COLLISIONAL AND LANDAU DAMPING LENGTH OF HELICON WAVES

Conventions. A steady field B0 points along z. Wave fields vary as exp(i(Tx + kz − ωt)), with ω > 0, k the axial wavenumber (k_z) and T a given real transverse wavenumber. A positive Im k means decay toward +z. The electron charge is −e, the electron mass m and the density n. The electron temperature T_e is in energy units. We use ω_ce = eB0/m, k_p² = μ0·n·e²/m and β = √(k² + T²).

The plasma is uniform, the ions are at rest and the displacement current is dropped.

PROBLEM 1. The wave relation with simple friction

Electrons lose momentum at a rate ν_c in every direction. Find the relation between ω, k and β.

Solution. The linear momentum equation is

−iωm·v = −e(E + v×B0) − mν_c·v.

With the current density j = −en·v it becomes Ohm's law:

E = j×B0/(en) + (m/(ne²))(ν_c − iω)j.

Ampère's law gives μ0·j = curl B, and Faraday's law gives iωB = curl E. For a field A without divergence, curl(A×B0) = ikB0·A. Taking the curl of Ohm's law and multiplying by μ0·n·e²/m yields

iωk_p²·B = ikω_ce·curl B + (ν_c − iω)·curl curl B.

A field with curl B = βB solves this equation. Its components are

B ∝ (−ik/β, 1, iT/β),

as insertion into curl B = i(T,0,k)×B confirms. The relation follows:

kβω_ce = ωk_p² + (ω + iν_c)β².

Without friction this is a quadratic equation for β at given k, and the product of its roots is k_p². The helicon is the smaller root, so β < k_p.

PROBLEM 2. Friction along the field counts half

Landau damping takes energy from motion along B0. Represent it by an extra friction rate ν_LD that acts on v_z alone. How does it enter the wave relation?

Solution. The current j is parallel to B in the wave of Problem 1. Its squared components are in the ratio

|j_x|² : |j_y|² : |j_z|² = k²/β² : 1 : T²/β².

The sum is 2, so the share of the z component is T²/(2β²). For k² ≪ T² this share tends to one half.

The full relation shows the same. Write Ohm's law with the rates ν_c, ν_c and ν_c + ν_LD for the x, y and z components. The two field components perpendicular to the wavevector then obey two coupled equations, and their determinant vanishes when

k²β²ω_ce² = X1·X2,
X1 = ωk_p² + β²(ω + iν_c),
X2 = X1 + iν_LD·T².

To first order in the friction rates, the square root of the product is the mean of X1 and X2:

kβω_ce = ω(k_p² + β²) + i(β²ν_c + T²ν_LD/2).

The parallel rate therefore carries a factor 1/2 that the isotropic rate lacks.

PROBLEM 3. The damping length at fixed T

The chamber fixes T, and |k|² ≪ T². Find Im k and the damping length.

Solution. Replace β by T in the last relation and divide by Tω_ce:

Re k = ω(k_p² + T²)/(Tω_ce),
Im k = ν_eff·T/ω_ce, with ν_eff = ν_c + ν_LD/2.

Electrons collide with neutrals and with ions, so ν_c = ν_en + ν_ei and

ν_eff = ν_en + ν_ei + ν_LD/2.

The wave amplitude falls by a factor e over the length

L = 1/Im k = ω_ce/(ν_eff·T).

The power flux is quadratic in the amplitude and falls by a factor e over L/2.

The premises are |k|² ≪ T² and T²ν_eff ≪ ω(k_p² + T²). The second one does not require ν_eff ≪ ω when k_p² ≫ T².

PROBLEM 4. The Landau rate

The electrons have a Maxwellian distribution along z,

f0(v) = n·exp(−v²/v_T²)/(√π·v_T), with v_T = √(2T_e/m).

Let the wave act on their parallel motion through E_z alone, with no magnetic-moment force and zero gyroradius. Find the friction rate that gives the same absorption, in terms of ζ = ω/(kv_T). Here k stands for Re k, taken positive.

Solution. The linearised Vlasov equation reads

−i(ω − kv)f1 = (e/m)E_z·df0/dv.

A wave that was switched on slowly has ω + i0 in place of ω. The parallel current is −e∫v·f1 dv. With s = v/v_T the conductivity becomes

σ = (ne²/(mω))·(R + iQ),
R + iQ = (2iζ/√π) ∫ s²·exp(−s²)/(ζ − s + i0) ds,

where s runs from −∞ to ∞. The part −iπδ(ζ − s) of the denominator yields the absorption:

R = 2√π·ζ³·exp(−ζ²).

The principal value yields the reactive part:

Q = 2ζ²(2ζD(ζ) − 1),

where D(ζ) = exp(−ζ²)∫exp(t²)dt, with t from 0 to ζ, is Dawson's function.

Cold electrons with a parallel friction rate ν_z have σ = ne²/(m(ν_z − iω)), so R + iQ = ω/(ν_z − iω). Solving for the real part of the friction term gives

ν_z = ωR/(R² + Q²).

For ζ² ≫ 1, R tends to 0 and Q tends to 1. This leaves the Landau rate

ν_LD = 2√π·ω·ζ³·exp(−ζ²), for ζ² ≫ 1.

PROBLEM 5. What the peak of the formula means

Find the maximum of 2√π·ω·ζ³·exp(−ζ²) over ζ at fixed ω. Is it the strongest Landau friction that the wave can meet?

Solution. The derivative of ζ³·exp(−ζ²) is (3ζ² − 2ζ⁴)exp(−ζ²). It vanishes at ζ² = 3/2, where the expression equals 1.45 ω.

This point violates the two premises of the formula, ζ² ≫ 1 and R ≪ 1. The full ratio of Problem 4 shows the consequence:

• at ζ² = 3/2, ωR/(R² + Q²) = 0.562 ω;
• at ζ = 1, ωR/(R² + Q²) = 0.756 ω.

The friction rate at the supposed peak is smaller than the formula says, and it is larger still at ζ = 1. The peak belongs to the absorptive part R of the conductivity. It does not mark the largest friction rate in the helicon relation, because that relation contains the inverse of the conductivity.

The parallel friction rate ν_z, divided by ω, is plotted against ζ for the Landau formula and for the full ratio of Problem 4; no other parameter enters. The formula has its maximum at ζ² = 3/2, while the full ratio falls steadily through this point. Toward large ζ both curves approach zero.

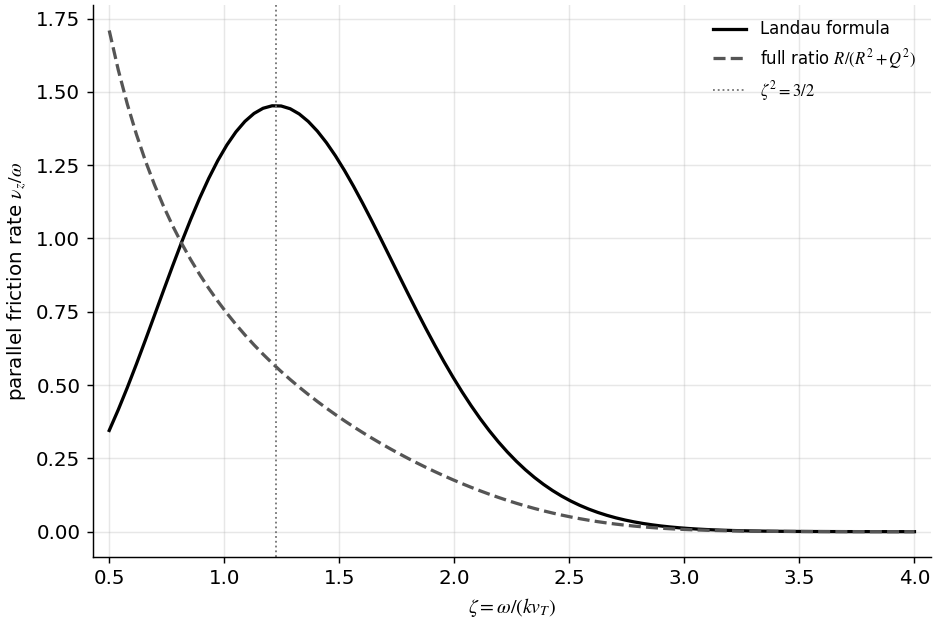

For design work, ν_LD in ν_eff is therefore to be used on the side ζ² ≫ 1.

PROBLEM 6. The Coulomb rate

Find ν_ei for electrons that drift slowly through singly charged ions of density n.

Solution. Let C = e²/(4πε0). An electron of speed v and impact parameter b is deflected by the Rutherford angle θ, with tan(θ/2) = b0/b and b0 = C/(mv²). It loses the fraction

1 − cos θ = 2b0²/(b² + b0²)

of its forward momentum. Integration over 2πb db up to the Debye length λ_D gives the momentum-transfer cross-section

2πb0²·ln(1 + λ_D²/b0²) = 4πb0²·ln Λ,

with Λ = λ_D/b0 and Λ² ≫ 1. The collision rate at speed v is then

ν(v) = 4πnC²·ln Λ/(m²v³).

Take ln Λ at mv² = 3T_e. With λ_D² = ε0T_e/(ne²) this means Λ = 12πnλ_D³.

Let the electrons be a Maxwellian shifted by a small drift u. To first order its distribution is the unshifted one times 1 + mv_z·u/T_e. The momentum balance gives

ν_ei = (m/(3T_e))⟨ν(v)v²⟩,

with the average over the unshifted Maxwellian. The remaining average is ⟨1/v⟩ = √(2m/(πT_e)). The result is

ν_ei = (4√(2π)/3)·nC²·ln Λ·√(T_e/m)/T_e².

At fixed T_e, the Coulomb rate grows as n·ln Λ.

PROBLEM 7. A dense oxygen discharge

A helicon source for oxygen processing runs on O2 at a neutral pressure of 0.4 Pa. The plasma density is n = 10¹⁹ m⁻³, the frequency 13.56 MHz and the field 50 mT. Find the damping length and the power fraction absorbed in one pass over 40 cm.

The model needs further parameters, all of them assumed:

• transverse wavenumber T = 150 m⁻¹;
• electron temperature T_e = 3 eV;
• gas temperature 500 K;
• electron–neutral momentum-transfer rate coefficient 5 × 10⁻¹⁴ m³/s.

The positive ions are assumed to be singly charged with density n, and negative ions are left out. Collisions and Landau absorption are assumed to add as in Problem 2, with ν_LD taken from the collisionless calculation.

Solution.

Step 1: the wave. The inputs give ω = 8.52 × 10⁷ s⁻¹, ω_ce = 8.79 × 10⁹ s⁻¹ and k_p = 595 m⁻¹. Problem 3 gives

Re k = 24.3 m⁻¹, so Re k/T = 0.162.

The squared ratio is 0.0263, which supports replacing β by T. The value of β also lies below k_p, so the wave is on the helicon branch.

Step 2: Landau friction. The thermal speed is v_T = 1.03 × 10⁶ m/s, hence ζ = 3.41. The Landau formula gives

ν_LD = 1.07 × 10⁵ s⁻¹.

The full ratio of Problem 4 gives the smaller value 7.79 × 10⁴ s⁻¹.

Step 3: collisions. The Coulomb logarithm is ln Λ = 10.1, and

ν_ei = 5.67 × 10⁷ s⁻¹.

The ideal-gas law gives a neutral density of 5.79 × 10¹⁹ m⁻³. Multiplied by the rate coefficient, it yields

ν_en = 2.90 × 10⁶ s⁻¹.

Step 4: the sum.

ν_eff = ν_en + ν_ei + ν_LD/2 = 5.97 × 10⁷ s⁻¹.

Coulomb collisions supply 95.1 percent of this rate. In this model the discharge is Coulomb-dominated.

Step 5: the damping length.

Im k = ν_eff·T/ω_ce = 1.02 m⁻¹,
L = 1/Im k = 0.982 m.

Check. The relation k²β²ω_ce² = X1·X2 of Problem 2, with β² = k² + T², is a quadratic equation for k². Its solution needs neither the replacement of β by T nor the expansion in the friction rates. With the same rates it gives Im k = 1.01 m⁻¹, which agrees with Step 5 to within 2 percent. The ratio T²ν_eff/(ω(k_p² + T²)) is 0.0419, so the weak-damping premise holds although ν_eff/ω is 0.701.

Step 6: absorbed power. For a single pass without reflection, the absorbed fraction over a length z is 1 − exp(−2z·Im k). Over 40 cm it is 55.7 percent.

Consequences for the source design. When Coulomb collisions alone are kept, the damping length is

L = ω_ce/(ν_ei·T).

At fixed T, n and T_e, doubling B0 doubles L. At fixed T, B0 and T_e, L varies as 1/(n·ln Λ), so a denser plasma absorbs the wave over a shorter distance as long as the premises of Problem 3 hold.